# Self-consistent switching voltage of a tunnel junction with Joule heating

**Problem.** A perpendicular magnetic tunnel junction lies between two thermal barriers. The write voltage exerts a spin-transfer torque on the free layer and also heats it, and the heat lowers the threshold that the torque must overcome. Find the voltage $V_c$ at which the initial state becomes unstable. Establish its bounds and limits, show when the instability leads to a complete reversal, and evaluate the result for a model junction with GeSbTe barriers.

## Premises and conventions

SI units are used. The elementary charge $e$ and the gyromagnetic ratio $\gamma$ are taken positive, and a dot denotes a time derivative. The ambient temperature is $T_0$, the free layer has temperature $T$, and $\Delta T=T-T_0$.

**P1. Magnet.** The free layer is a single domain of area $A$ and thickness $d$. Its magnetisation has the magnitude $M_s(T)$, positive and continuous in $T$, and the direction of a unit vector $\mathbf m$ with polar angle $\theta$ and azimuth $\varphi$. The reference layer is fixed along $+\hat{\mathbf z}$, the film normal. The magnetic energy is $E=KAd\,(1-m_z^2)$, where the effective anisotropy $K>0$ includes the shape term. There is no applied or stray field. The initial state is the parallel one, $\theta=0$.

**P2. Dynamics.** The free layer obeys the Gilbert equation with a damping-like spin torque and no random field:

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m}+\gamma a\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}),\qquad a=\frac{\hbar\eta V}{2eRM_sAd}. \tag{1}$$

Here $\mathbf B$ is the effective field, $\alpha>0$ the damping constant, $\eta>0$ the torque efficiency, $V$ the voltage across the tunnel barrier and $R$ the resistance of the parallel state. Positive $V$ is the polarity that pushes $\mathbf m$ away from $+\hat{\mathbf z}$.

**P3. Conduction.** The voltage is constant during the write pulse, and the conductance is

$$G(\theta)=\frac{1-g(1-\cos\theta)}{R},\qquad 0\le g<\tfrac12 . \tag{2}$$

The parameters $R$, $g$, $\alpha$ and $\eta$ are independent of voltage, temperature and angle.

**P4. Softening.** The anisotropy falls linearly with the temperature rise:

$$K(T)=K_0(1-k\,\Delta T),\qquad 0\le k\,\Delta T<1 . \tag{3}$$

The constant $k>0$ is the fractional loss per kelvin. Boltzmann's constant is written $k_B$.

**P5. Heat flow.** The tunnel barrier and the magnetic layers form a core with a single temperature $T$ and a heat capacity $C$. The core receives the whole Joule power $P=V^2G$. On each side lies a thermal barrier of thickness $L$, area $A$, constant thermal conductivity $\kappa$ and constant heat capacity $c$ per volume, in which Fourier's law holds. The outer faces are held at $T_0$, the side walls pass no heat, and the temperature is continuous at the interfaces. The thermal barriers have no electrical resistance, except in Step 7.

**P6. Steady heating.** The stack reaches its steady temperature before the free layer leaves the neighbourhood of its initial state.

The switching voltage $V_c$ is defined as the voltage at which $\theta=0$ turns from stable to unstable, at the temperature which that same voltage produces.

## Step 1. Threshold at a prescribed temperature

The effective field is the negative derivative of the energy with respect to the magnetic moment $M_sAd\,\mathbf m$. From P1,

$$\mathbf B=-\frac{1}{M_sAd}\frac{\partial E}{\partial\mathbf m}=B_K\cos\theta\,\hat{\mathbf z},\qquad B_K=\frac{2K}{M_s}.$$

Introduce the right-handed orthonormal triad $(\mathbf m,\mathbf e_\theta,\mathbf e_\varphi)$. In it $\hat{\mathbf z}=\cos\theta\,\mathbf m-\sin\theta\,\mathbf e_\theta$ and $\dot{\mathbf m}=\dot\theta\,\mathbf e_\theta+\dot\varphi\sin\theta\,\mathbf e_\varphi$. The vector products in (1) are therefore

$$\mathbf m\times\hat{\mathbf z}=-\sin\theta\,\mathbf e_\varphi,\qquad \mathbf m\times(\mathbf m\times\hat{\mathbf z})=\sin\theta\,\mathbf e_\theta,$$

$$\mathbf m\times\dot{\mathbf m}=\dot\theta\,\mathbf e_\varphi-\dot\varphi\sin\theta\,\mathbf e_\theta .$$

The components of (1) along $\mathbf e_\theta$ and $\mathbf e_\varphi$ read

$$\dot\theta=\gamma a\sin\theta-\alpha\dot\varphi\sin\theta,\qquad \dot\varphi\sin\theta=\gamma B_K\cos\theta\sin\theta+\alpha\dot\theta .$$

Substituting the second equation into the first eliminates the azimuth:

$$(1+\alpha^2)\,\dot\theta=\gamma\sin\theta\,(a-\alpha B_K\cos\theta). \tag{4}$$

For $\theta<\pi/2$ and $V>0$ the two terms compete: the spin torque opens the angle and the damping closes it. Since $a$ is proportional to $V$, the factor $a/V$ can be taken out of the bracket:

$$\dot\theta=\Gamma\sin\theta\,\bigl[V-V_{\rm th}(T)\cos\theta\bigr], \tag{5}$$

$$\Gamma=\frac{\gamma\hbar\eta}{2eRM_sAd\,(1+\alpha^2)}>0,\qquad V_{\rm th}(T)=\frac{4e\alpha R}{\hbar\eta}\,K(T)Ad .$$

At a given $K(T)$, both $a$ and $B_K$ are proportional to $1/M_s$, so this factor enters the rate $\Gamma$ and cancels from $V_{\rm th}$. By P1, the effect of $M_s$ on the threshold through the shape term is contained in $K(T)$.

To first order in $\theta$, equation (5) becomes

$$\dot\theta=\Gamma\,[V-V_{\rm th}(T)]\,\theta . \tag{6}$$

A small tilt decays for $V<V_{\rm th}$ and grows exponentially for $V>V_{\rm th}$. Hence $V_{\rm th}(T)$ is the threshold at the prescribed temperature $T$.

## Step 2. Linear fall of the threshold

The energy barrier between $\theta=0$ and $\theta=\pi$ is $E_b=KAd$, and $V_{\rm th}$ is proportional to it. By P3 the factor of proportionality does not depend on temperature. Inserting (3) gives

$$V_{\rm th}=V_0(1-k\,\Delta T),\qquad V_0=\frac{4e\alpha R\,E_{b0}}{\hbar\eta},\qquad E_{b0}=K_0Ad . \tag{7}$$

Thus $V_0$ is the threshold of a junction held at the ambient temperature, and $k$ is also the fractional loss of threshold per kelvin.

## Step 3. Temperature rise at a prescribed voltage

The two thermal barriers are equal and start from the same uniform temperature, so they carry the same profile. Let $x$ be the distance from the core into either barrier, and let $w(x,t)$ be the local temperature minus $T_0$. Fourier's law and conservation of energy give

$$c\,\frac{\partial w}{\partial t}=\kappa\,\frac{\partial^2w}{\partial x^2},\qquad C\,\frac{d\,\Delta T}{dt}=P+2\kappa A\,\frac{\partial w}{\partial x}\bigg|_{x=0}, \tag{8}$$

with $w(0,t)=\Delta T$ and $w(L,t)=0$. The factor 2 counts the two barriers.

**Steady state.** With the time derivatives set to zero, the first equation makes $w$ linear in $x$, and the boundary values fix it as $w=\Delta T\,(1-x/L)$. The second equation then states that $P=2\kappa A\,\Delta T/L$. In the initial state $P=V^2/R$, so

$$\Delta T=R_{\rm th}\frac{V^2}{R},\qquad R_{\rm th}=\frac{L}{2\kappa A}. \tag{9}$$

The thermal resistance $R_{\rm th}$ is that of two paths in parallel, each of resistance $L/(\kappa A)$. The rise is even in $V$ and is the same for both polarities.

**Approach to the steady state.** The difference between the actual and the steady profile obeys (8) with $P=0$. Separation of variables gives modes proportional to $\sin[\xi(1-x/L)]\,e^{-t/\tau}$, which vanish at $x=L$. The diffusion equation requires $c/\tau=\kappa\xi^2/L^2$, and the balance of the core requires $(C/\tau)\sin\xi=(2\kappa A\xi/L)\cos\xi$. Eliminating $\tau$ from the second condition gives

$$\xi\tan\xi=\frac{2cAL}{C},\qquad \tau=\frac{cL^2}{\kappa\,\xi^2}. \tag{10}$$

All modes decay. The slowest belongs to the smallest positive root $\xi_1$, which lies between $0$ and $\pi/2$, and its time constant is called $\tau_1$. Premise P6 therefore asks that the voltage act for a time long compared with $\tau_1$ before the reversal sets in.

## Step 4. Self-consistent solution

The magnetic and thermal equations are coupled, so the stability test of Step 1 must be checked for the joint system. By (2), a small tilt changes the power by a term of order $\theta^2$. By (5), a small temperature disturbance changes $\dot\theta$ by a term proportional to the product of that disturbance and $\theta$. Both couplings are of second order and drop out of the linearised equations. The thermal modes decay by (10), so stability is decided by (6) with the steady temperature (9).

Inserting (9) into (7) gives the threshold of a junction heated by the voltage $V$:

$$V_{\rm th}=V_0(1-bV^2),\qquad b=\frac{kR_{\rm th}}{R}. \tag{11}$$

The product $R_{\rm th}/R$ has the unit K/V², so $b$ has the unit V⁻² and $bV^2=k\,\Delta T$ is a pure number. Premise P4 restricts the voltage to $|V|<b^{-1/2}$.

The growth rate of a small tilt is now $\Gamma F(V)$, where

$$F(V)=V-V_0(1-bV^2).$$

**Existence and uniqueness.** For $-b^{-1/2}<V\le0$ the first term of $F$ is not positive and the second is negative, so the initial state is stable. For $V\ge0$ the function has the properties

$$F(0)=-V_0<0,\qquad F(b^{-1/2})=b^{-1/2}>0,\qquad F'(V)=1+2bV_0V>0 .$$

By the intermediate value theorem $F$ has a zero between $0$ and $b^{-1/2}$, and since $F$ increases strictly there is no second one in that interval. The initial state is stable below this zero and unstable above it. The zero is therefore the switching voltage, and it obeys

$$V_c=V_0(1-bV_c^2). \tag{12}$$

**Choice of root.** Rearranged, (12) is the quadratic equation $bV_0V_c^2+V_c-V_0=0$, with the roots

$$V_\pm=\frac{-1\pm\sqrt{1+4bV_0^2}}{2bV_0}.$$

Their product is $-1/b$, so they have opposite signs. The positive root is the zero found above, with $V_+<b^{-1/2}$. It follows that $|V_-|=1/(bV_+)>b^{-1/2}$. The negative root would need $k\,\Delta T>1$ and is excluded by P4. The result is

$$\boxed{\,V_c=\frac{\sqrt{1+4bV_0^2}-1}{2bV_0},\qquad b=\frac{kR_{\rm th}}{R}\,} \tag{13}$$

It holds under P1 to P6 for every $b>0$ and $V_0>0$. The condition $k\,\Delta T<1$ is met at $V_c$ without a further assumption, because $V_c<b^{-1/2}$.

## Step 5. Consequences

**Reduced form.** Define $v=V_c/V_0$ and $\beta=bV_0^2$. By (9) and (11), $\beta$ is $k$ times the temperature rise that the voltage $V_0$ would produce. Divide (12) by $V_0$, and multiply the numerator and denominator of (13) by $\sqrt{1+4\beta}+1$. This gives

$$\beta v^2+v-1=0,\qquad v=\frac{2}{1+\sqrt{1+4\beta}}. \tag{14}$$

The fractional reduction of the threshold depends on the magnetic, electrical and thermal parameters through the single number $\beta$. As $\beta\to0$, $v\to1$ and the unheated threshold is recovered.

**State of the junction at threshold.** From (14), $k\,\Delta T=\beta v^2=1-v$ at $V=V_c$. The temperature rise, energy barrier, current and power at threshold are therefore

$$\Delta T_c=\frac{1-v}{k},\qquad E_b=vE_{b0},\qquad I_c=v\,\frac{V_0}{R},\qquad P_c=v^2\,\frac{V_0^2}{R}. \tag{15}$$

At zero voltage the steady temperature is $T_0$, and the barrier is $E_{b0}$ whatever the value of $R_{\rm th}$. Heating thus lowers the threshold current by the factor $v$ while the thermal stability factor of the stored state, $E_{b0}/(k_BT_0)$, keeps its value.

**Bounds.** The second form in (14) shows that $0<v<1$. The first can be written as $v=1/(1+\beta v)$, which with $v<1$ gives $v>1/(1+\beta)$. It can also be written as $\beta v^2=1-v$, which gives $v<\beta^{-1/2}$. Together,

$$\frac{1}{1+\beta}<v<\min\bigl(1,\beta^{-1/2}\bigr). \tag{16}$$

If the heating is evaluated at $V_0$ instead of $V_c$, the estimate $v\approx1-\beta$ results. Its error follows from (14):

$$v-(1-\beta)=\beta(1-v^2)>0 .$$

This estimate lies below the true threshold, because it credits the junction with the heat of a voltage higher than $V_c$.

**Weak heating.** The binomial series is $\sqrt{1+4\beta}=1+2\beta-2\beta^2+4\beta^3-10\beta^4+\dots$, with radius of convergence $1/4$. Subtracting 1 and dividing by $2\beta$, as (13) prescribes, gives

$$v=1-\beta+2\beta^2-5\beta^3+\dots \tag{17}$$

The leading shift of the threshold is $-bV_0^3$, linear in the thermal resistance.

**Strong heating.** Writing (13) as $v=\beta^{-1/2}\sqrt{1+1/(4\beta)}-1/(2\beta)$ and expanding for $\beta>1/4$ gives

$$v=\beta^{-1/2}-\frac{1}{2\beta}+\frac{1}{8\beta^{3/2}}+\dots$$

For large $\beta$ the switching voltage approaches $b^{-1/2}=\sqrt{R/(kR_{\rm th})}$ from below. This is the voltage at which the linear law (3) extrapolates to zero anisotropy, and it contains neither $\alpha$ nor $\eta$.

The switching voltage passes from its plateau at $V_0$ to the $\beta^{-1/2}$ decline in a broad crossover around $\beta=1$. The figure shows $v$ from (14) against $\beta$ together with the bounds (16): it follows the lower bound closely for weak heating and approaches the upper bound for strong heating. The vertical line marks the model junction of Step 8, which lies in the crossover, with $\beta=$ 0.415 and $v=$ 0.760.

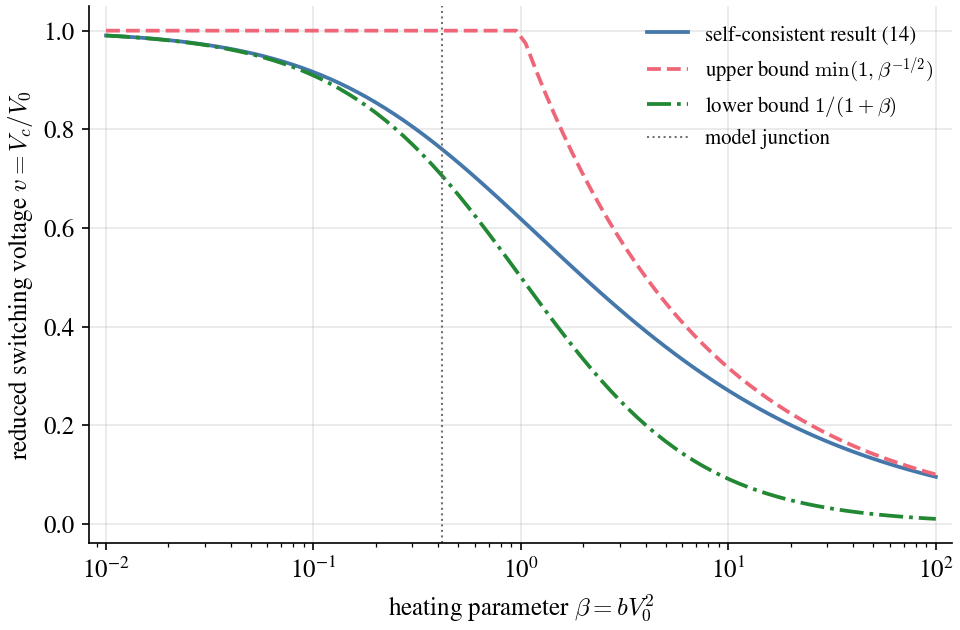

**Sensitivity.** Differentiating the quadratic in (14) gives $dv/d\beta=-v^2/(1+2\beta v)$. With $\beta v=(1-v)/v$ this becomes $d\ln v/d\ln\beta=-(1-v)/(2-v)$. Since $V_c=V_0v$ and $\beta=bV_0^2$,

$$\frac{\partial\ln V_c}{\partial\ln b}=-\frac{1-v}{2-v},\qquad \frac{\partial\ln V_c}{\partial\ln V_0}=1-2\,\frac{1-v}{2-v}=\frac{v}{2-v}. \tag{18}$$

The first derivative lies between $-1/2$ and $0$: the switching voltage falls steadily with $R_{\rm th}$, but more slowly than $R_{\rm th}^{-1/2}$. The second lies between $0$ and $1$: at fixed $b$, a small relative change of $V_0$ produces a smaller relative change of $V_c$.

**Geometry.** In terms of the resistance-area product $RA$, equations (7), (9) and (11) read

$$V_0=\frac{4e\alpha K_0d\,(RA)}{\hbar\eta},\qquad b=\frac{kL}{2\kappa\,(RA)}. \tag{19}$$

When $RA$ and the other parameters in (19) are held fixed, $V_c$ is independent of the junction area. The barriers enter through the ratio $L/\kappa$. A prescribed reduction $v$ needs $\beta=(1-v)/v^2$, and hence the thickness

$$L=\frac{2\kappa\,(RA)}{kV_0^2}\,\frac{1-v}{v^2}. \tag{20}$$

## Step 6. Completion of the reversal

As the free layer turns, the conductance (2) falls, the core cools and the anisotropy recovers. It must be shown that this recovery does not stop the motion. Take $V>V_c$, write $y=bV^2$ and $u=\cos\theta$, and suppose that $y(1+g)<1$. Let the motion start from a small nonzero tilt, with the stack in its steady state.

As long as $\theta$ has been increasing, the power has not risen. By the maximum principle for the heat equation, the core is then no hotter than at the start, and no colder than the steady state belonging to the present power:

$$y\,[1-g(1-u)]\le k\,\Delta T\le y .$$

The upper bound keeps the anisotropy positive, as P4 requires. For $u>0$ the lower bound and (7) give

$$V_{\rm th}\,u\le V_0f(u),\qquad f(u)=u(1-y)+yg\,u(1-u).$$

The function $f$ is largest at $u=1$, because

$$f(1)-f(u)=(1-u)\,[1-y(1+gu)]\ge0$$

under the supposed condition. The bracket in (5) is therefore at least $V-V_0f(1)=F(V)$. For $u\le0$ the bracket is at least $V$, which exceeds $F(V)$. On both hemispheres, then,

$$\dot\theta\ge\Gamma F(V)\sin\theta>0 .$$

The factor $\Gamma$ has a positive lower bound, since $M_s$ is bounded on the range of temperatures visited. The angle thus keeps increasing and tends to $\pi$. A sufficient condition for complete reversal under a sustained voltage is

$$V_c<V<\frac{1}{\sqrt{b(1+g)}}. \tag{21}$$

Since $bV_c^2=1-v$, this interval is not empty when $v>g/(1+g)$.

## Step 7. Thermal barriers with electrical resistance

Let the two barriers now have a total series resistance $R_s=rR$, distributed uniformly. In the initial state they carry the current $V/R$ and dissipate $P_s=rV^2/R$ in the volume $2AL$. The steady equation in each barrier becomes $\kappa\,w''=-P_s/(2AL)$, with $w(L)=0$ and $-2\kappa A\,w'(0)=P$. Two integrations give

$$w(x)=\frac{P\,(L-x)}{2\kappa A}+\frac{P_s\,(L^2-x^2)}{4\kappa AL},\qquad \Delta T=w(0)=R_{\rm th}\Bigl(P+\frac{P_s}{2}\Bigr).$$

The rise is still proportional to $V^2$. Step 4 therefore carries over, and the threshold voltage across the tunnel barrier is (13) with $b$ replaced by $b(1+r/2)$.

The voltage across the whole stack is $(1+r)V$. At threshold it is below $V_0$ when $v<1/(1+r)$. The expression $\beta(1+r/2)v^2+v-1$ increases with positive $v$ and vanishes at threshold, so this condition is equivalent to the expression being positive at $v=1/(1+r)$. Multiplying by $(1+r)^2$ gives $\beta(1+r/2)>r(1+r)$, where $\beta$ keeps its value for $r=0$. Solving for $r$,

$$r<r_*=\frac12\left[\sqrt{\Bigl(1-\frac\beta2\Bigr)^2+4\beta}-\Bigl(1-\frac\beta2\Bigr)\right]. \tag{22}$$

Below $r_*$ the voltage saved by heating outweighs the voltage dropped across the barriers.

## Step 8. Numerical illustration: GeSbTe thermal barriers

Take a circular pillar of diameter 40 nm at an ambient temperature of 300 K. Its two thermal barriers are model layers that stand for low-conductivity GeSbTe. Every entry in the table is an assumed parameter, and the results are those of this model.

| Assumed parameter | Value |
|---|---|
| Free-layer thickness $d$ | 1.5 nm |
| Effective anisotropy $K_0$ | 150 kJ/m³ |
| Damping constant $\alpha$ | 0.02 |
| Torque efficiency $\eta$ | 0.6 |
| Resistance-area product $RA$ | 10 Ω µm² |
| Conductance parameter $g$ | 0.25 |
| Fractional loss $k$ | 0.002 K⁻¹ |
| Thickness $L$ of each thermal barrier | 10 nm |
| Barrier conductivity $\kappa$ | 0.5 W/(m K) |
| Barrier heat capacity $c$ | 1.5 × 10⁶ J/(m³ K) |
| Core heat capacity per area $C/A$ | 0.03 J/(m² K) |

**Unheated junction.** The area is 1260 nm² and the resistance is $R=$ 7960 Ω. The energy barrier is $E_{b0}=$ 1.76 eV, which gives a thermal stability factor of 68.3. Equation (7) yields $V_0=$ 0.456 V, corresponding to a current of 57.3 µA.

**Thermal quantities.** Equation (9) gives $R_{\rm th}=$ 7.96 × 10⁶ K/W. The smallest root of (10) is $\xi_1=$ 0.860, so the steady state of P6 needs a heating time long compared with $\tau_1=$ 0.405 ns.

**Switching voltage.** The heating coefficient (11) is $b=$ 2 V⁻², and $\beta=$ 0.415. This exceeds $1/4$, so the series (17) diverges. Equations (13) and (14) give $v=$ 0.760 and

**$V_c=$ 0.346 V,**

which is 24.0 % below $V_0$. The value of $v$ lies between the bounds (16), here 0.706 and 1. Evaluating the heating at $V_0$ would give 0.266 V, too low by 23.1 %.

**Check by substitution.** At $V_c$ the current is 43.5 µA and the power is 15.1 µW. Multiplying the power by $R_{\rm th}$ gives a rise of 120 K, so the core is at 420 K. With this rise, (7) returns a threshold of 0.346 V, equal to the applied voltage.

**Sensitivity and reversal.** By (18), the logarithmic derivative of $V_c$ is −0.194 with respect to $b$, and hence to $L/\kappa$, and 0.613 with respect to $V_0$. By (21), complete reversal is assured for sustained voltages between 0.346 V and 0.632 V.

**Allowed barrier resistance.** Equation (22) gives $r_*=$ 0.360. With $R_s=2\rho L/A$, the model barriers bring the threshold voltage of the whole stack below $V_0$ provided that their electrical resistivity $\rho$ is less than 1.80 × 10⁻⁴ Ω m.